# The proton-lattice coupled mode in KH₂PO₄

**Student:** In KH₂PO₄ the protons hop between two sites in each O–H···O bond. If the hops are perpendicular to the $c$ axis, how can their ordering polarise the crystal along $c$?

**Lecturer:** Through the lattice. Take these premises:

1. Each proton has two sites, described by a pseudospin $S=\tfrac12$ with $S^z=\pm\tfrac12$. Tunnelling splits its levels by $W>0$.
2. The hop carries no dipole along $c$.
3. The lattice enters through one uniform coordinate $Q$, the displacement of K along $c$ relative to a rigid PO₄ group. All other phonons are left out.
4. The macroscopic electric field along $c$ is zero.

The paraelectric point group is $D_{2d}$, in which a $c$ component, and hence $Q$, transforms as $B_2$. Label the two sites of each bond so that the $B_2$ proton pattern has all $S_i^z$ equal. For $N$ protons, the model Hamiltonian is

$$H=-W\sum_i S_i^x-\frac12\sum_{i\ne j}J_{ij}S_i^zS_j^z+\frac{\Pi^2}{2NM}+\frac{NM\omega_Q^2Q^2}{2}-FQ\sum_iS_i^z .$$

Here $\Pi$ is the momentum conjugate to $Q$, and $\omega_Q$ is the lattice frequency without the coupling. The sum $J_0=\sum_jJ_{ij}$ is the same for every $i$. Reversing all site labels changes the sign of $F$, so we may choose $F>0$.

**Student:** Why is the last term allowed? And what is $M$, when there are two protons but one K–PO₄ pair per formula unit?

**Lecturer:** Both $Q$ and $\sum_iS_i^z$ belong to the same one-dimensional representation. A symmetry operation multiplies both by the same sign, so their product is invariant.

For $M$, count the kinetic energy. There are $N/2$ formula units, each with reduced mass $\mu=m_{\rm K}m_{\rm PO_4}/(m_{\rm K}+m_{\rm PO_4})$ for motion about a fixed centre of mass. Thus

$$\frac N2\,\frac{\mu\dot Q^2}{2}=\frac{NM\dot Q^2}{2},\qquad M=\frac{\mu}{2}.$$

So $M$ is the lattice mass per proton.

## Static order

**Student:** Before any dynamics, what does the coupling do in equilibrium?

**Lecturer:** Hamilton's equations give $\dot\Pi=-NM\omega_Q^2Q+F\sum_iS_i^z$. In equilibrium the average of $\dot\Pi$ vanishes, so for uniform order

$$\boxed{\langle Q\rangle=\frac{F\langle S^z\rangle}{M\omega_Q^2}}$$

Now use the mean-field premise: averages of products of operators on different protons, or of a spin and $Q$, factorise. Each pseudospin then has the Hamiltonian $-WS^x-bS^z$, with

$$b=J_0\langle S^z\rangle+F\langle Q\rangle=J^*\langle S^z\rangle,\qquad J^*=J_0+\frac{F^2}{M\omega_Q^2}.$$

**Student:** So the lattice adds to the proton-proton interaction. Where does temperature enter?

**Lecturer:** Through the populations of two levels. The field $(W,0,b)$ has length $E=\sqrt{W^2+b^2}$, and the levels are $\mp E/2$. Boltzmann weights give a spin component $\tfrac12\tanh(E/2kT)$ along the field. Projecting it,

$$\langle S^x\rangle=\frac{W}{2E}\tanh\frac{E}{2kT},\qquad
\langle S^z\rangle=\frac{J^*\langle S^z\rangle}{2E}\tanh\frac{E}{2kT}.$$

One solution is $\langle S^z\rangle=0$, for which $E=W$. Since $\tanh(E/2kT)/E$ is positive, a nonzero solution requires $J^*>0$ and

$$\frac{\tanh(E/2kT)}{E}=\frac{2}{J^*},\qquad E>W.$$

The left side decreases with $E$, because $\tanh x$ is concave for $x>0$ and vanishes at $x=0$; it tends to zero, because $\tanh x<1$. Hence, for $J^*>0$, a solution with $E>W$ exists if and only if $\tanh(W/2kT)>2W/J^*$. For $J^*>2W$ this means $T<T_c$, where

$$\boxed{\tanh\frac{W}{2kT_c}=\frac{2W}{J^*}}$$

As $T$ rises to $T_c$, $E$ tends to $W$ and $\langle S^z\rangle$ goes continuously to zero. If $J^*\le2W$, there is no nonzero solution at any $T>0$: for $0<J^*\le2W$ because $\tanh(W/2kT)<1$, and for $J^*\le0$ because a nonzero solution requires $J^*>0$.

## Coupled vibrations

**Student:** That is an ordering temperature. You still owe me a vibration whose frequency vanishes there.

**Lecturer:** Start from $i\hbar\dot S=[S,H]$ and $[S^x,S^y]=iS^z$ with its cyclic permutations. After factorising the averages, with $b(t)=J_0\langle S^z\rangle+F\langle Q\rangle$,

$$\hbar\frac{d\langle S^x\rangle}{dt}=b\langle S^y\rangle,\qquad
\hbar\frac{d\langle S^y\rangle}{dt}=W\langle S^z\rangle-b\langle S^x\rangle,\qquad
\hbar\frac{d\langle S^z\rangle}{dt}=-W\langle S^y\rangle .$$

Consider small uniform deviations from the paraelectric state, where $\langle S^y\rangle=\langle S^z\rangle=\langle Q\rangle=0$. Call the deviations of $S^z$ and $Q$ $s$ and $q$.

**Student:** Why may you hold $\langle S^x\rangle$ fixed while the other components move?

**Lecturer:** Its rate of change is $b\langle S^y\rangle/\hbar$, a product of two small quantities. To first order it therefore keeps its equilibrium value

$$\langle S^x\rangle=\frac12\tanh\frac{W}{2kT}.$$

Differentiate the third equation and insert the second:

$$\hbar^2\ddot s=-W\left(W-J_0\langle S^x\rangle\right)s+W\langle S^x\rangle Fq .$$

The lattice equation, divided by $N$, is

$$M\ddot q=-M\omega_Q^2q+Fs .$$

With time dependence $e^{-i\omega t}$ and $\omega_p^2=W(W-J_0\langle S^x\rangle)/\hbar^2$, these become

$$(\omega^2-\omega_p^2)s=-\frac{W\langle S^x\rangle F}{\hbar^2}q,\qquad
(\omega^2-\omega_Q^2)q=-\frac FM s .$$

Eliminating $q$ for a nonzero vibration gives

$$\boxed{(\omega^2-\omega_p^2)(\omega^2-\omega_Q^2)=\frac{F^2W\langle S^x\rangle}{M\hbar^2}\equiv g}$$

This is a quadratic in $\omega^2$, with roots

$$\omega_\pm^2=\frac{\omega_p^2+\omega_Q^2\pm\sqrt{(\omega_p^2-\omega_Q^2)^2+4g}}{2}.$$

Since $g>0$, both values of $\omega^2$ are real.

**Student:** Real, yes, but one could be negative. Which one vanishes, and does it do so at your $T_c$?

**Lecturer:** Use the product of the roots:

$$\omega_+^2\omega_-^2=\omega_p^2\omega_Q^2-g
=\frac{\omega_Q^2W}{\hbar^2}\left(W-J^*\langle S^x\rangle\right).$$

The bracket vanishes when $\langle S^x\rangle=W/J^*$, which is the boxed condition for $T_c$. Above $T_c$, $\langle S^x\rangle$ is smaller and the bracket is positive. Also $J_0<J^*$, so

$$W-J_0\langle S^x\rangle>W-J^*\langle S^x\rangle\ge0\qquad(T\ge T_c).$$

Thus $\omega_p^2>0$ and the sum of the roots is positive. Above $T_c$ both roots are positive; at $T_c$ the smaller one, $\omega_-^2$, is zero. Below $T_c$ the product is negative, so $\omega_-^2<0$. One of its two solutions then grows exponentially, and the paraelectric state is unstable.

**Student:** Then the proton mode has softened, and the lattice just follows?

**Lecturer:** The uncoupled proton frequency $\omega_p$ is still nonzero at $T_c$. Inserting $\langle S^x\rangle=W/J^*$ gives

$$\omega_p^2(T_c)=\frac{W^2}{\hbar^2}\left(1-\frac{J_0}{J^*}\right)>0,\qquad
\omega_+^2(T_c)=\omega_p^2(T_c)+\omega_Q^2 .$$

The vanishing frequency belongs to the coupled motion. Its amplitude ratio follows from the lattice equation:

$$\frac qs=\frac{F}{M(\omega_Q^2-\omega_-^2)}\longrightarrow\frac{F}{M\omega_Q^2}\qquad(T\to T_c).$$

This equals the static ratio $\langle Q\rangle/\langle S^z\rangle$, so the soft vibration has the displacement pattern of the ordered phase.

**Student:** And the polarisation along $c$?

**Lecturer:** By premise 2 it comes from $Q$. Let a displacement $Q$ create a dipole $ZeQ$ per formula unit, whose volume is $v$. Then

$$P_c=\frac{Ze\langle Q\rangle}{v}=\frac{ZeF\langle S^z\rangle}{vM\omega_Q^2}.$$

Here $\langle S^z\rangle$ describes the proton order, while the K–PO₄ displacement carries the dipole. As $T\to0$ in the ordered phase, the hyperbolic tangent tends to 1, so $E\to J^*/2$. From $E^2=W^2+(J^*\langle S^z\rangle)^2$,

$$\langle S^z\rangle_{T\to0}=\frac12\sqrt{1-\left(\frac{2W}{J^*}\right)^2}.$$

## Numerical illustration

**Student:** Put numbers in. Can the protons order uniformly without the lattice?

**Lecturer:** Let us test that in a model of the KH₂PO₄ type. The given atomic masses are 39.10 amu for K, 30.97 amu for P and 16.00 amu for O. They give $\mu=$ 27.7 amu and $M=$ 13.8 amu.

The remaining parameters are assumed:

| Assumed parameter | Value |
|---|---|
| $W$ | 15 meV |
| $J_0$ | 10 meV |
| $\hbar\omega_Q$ | 22 meV |
| $F$ | 0.25 eV/Å |
| $Z$ | 1 |
| $v$ | 100 Å³ |

The lattice stiffness per proton is $M\omega_Q^2=$ 1.60 eV/Å². The lattice therefore contributes $F^2/(M\omega_Q^2)=$ 39.0 meV, and $J^*=$ 49.0 meV. Solving the boxed condition,

$$T_c=\frac{W}{2k\,\operatorname{artanh}(2W/J^*)},$$

gives $T_c=$ 122 K.

With $F=0$, $J^*$ would reduce to $J_0$. Here $J_0<2W$, so in mean field the protons of this model have no uniform order at any positive temperature without the lattice.

The product $\omega_+^2\omega_-^2$ changes sign at $T_c$, and it does so through the smaller root. The plot shows both roots and $\omega_p^2$, multiplied by $\hbar^2$, for the paraelectric state as the temperature varies, with $W=$ 15 meV, $J_0=$ 10 meV, $\hbar\omega_Q=$ 22 meV, $F=$ 0.25 eV/Å and $M=$ 13.8 amu held fixed. On cooling, $\omega_-^2$ passes through zero at $T_c$ and becomes negative, while $\omega_p^2$ and $\omega_+^2$ stay positive.

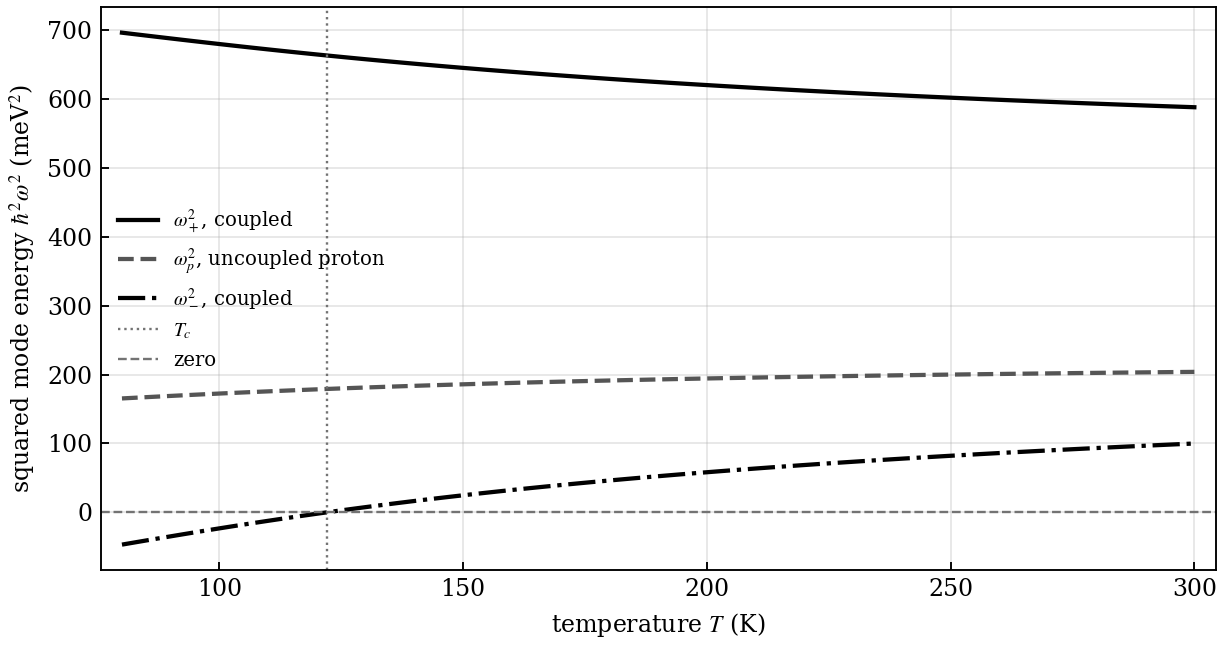

The quadratic for $\omega^2$ gives these mode energies:

| $T$ (K) | $\hbar\omega_-$ (meV) | $\hbar\omega_+$ (meV) |
|---|---|---|
| 300 | 9.99 | 24.2 |
| 150 | 4.97 | 25.4 |
| 122 | 0 | 25.7 |

**Student:** So the lower branch softens while the upper one stays finite. How large is the displacement in the ordered phase?

**Lecturer:** As $T\to0$, $\langle S^z\rangle=$ 0.395 and $\langle Q\rangle=$ 0.0616 Å. The model's polarisation along $c$ is then $P_c=$ 0.00987 C/m².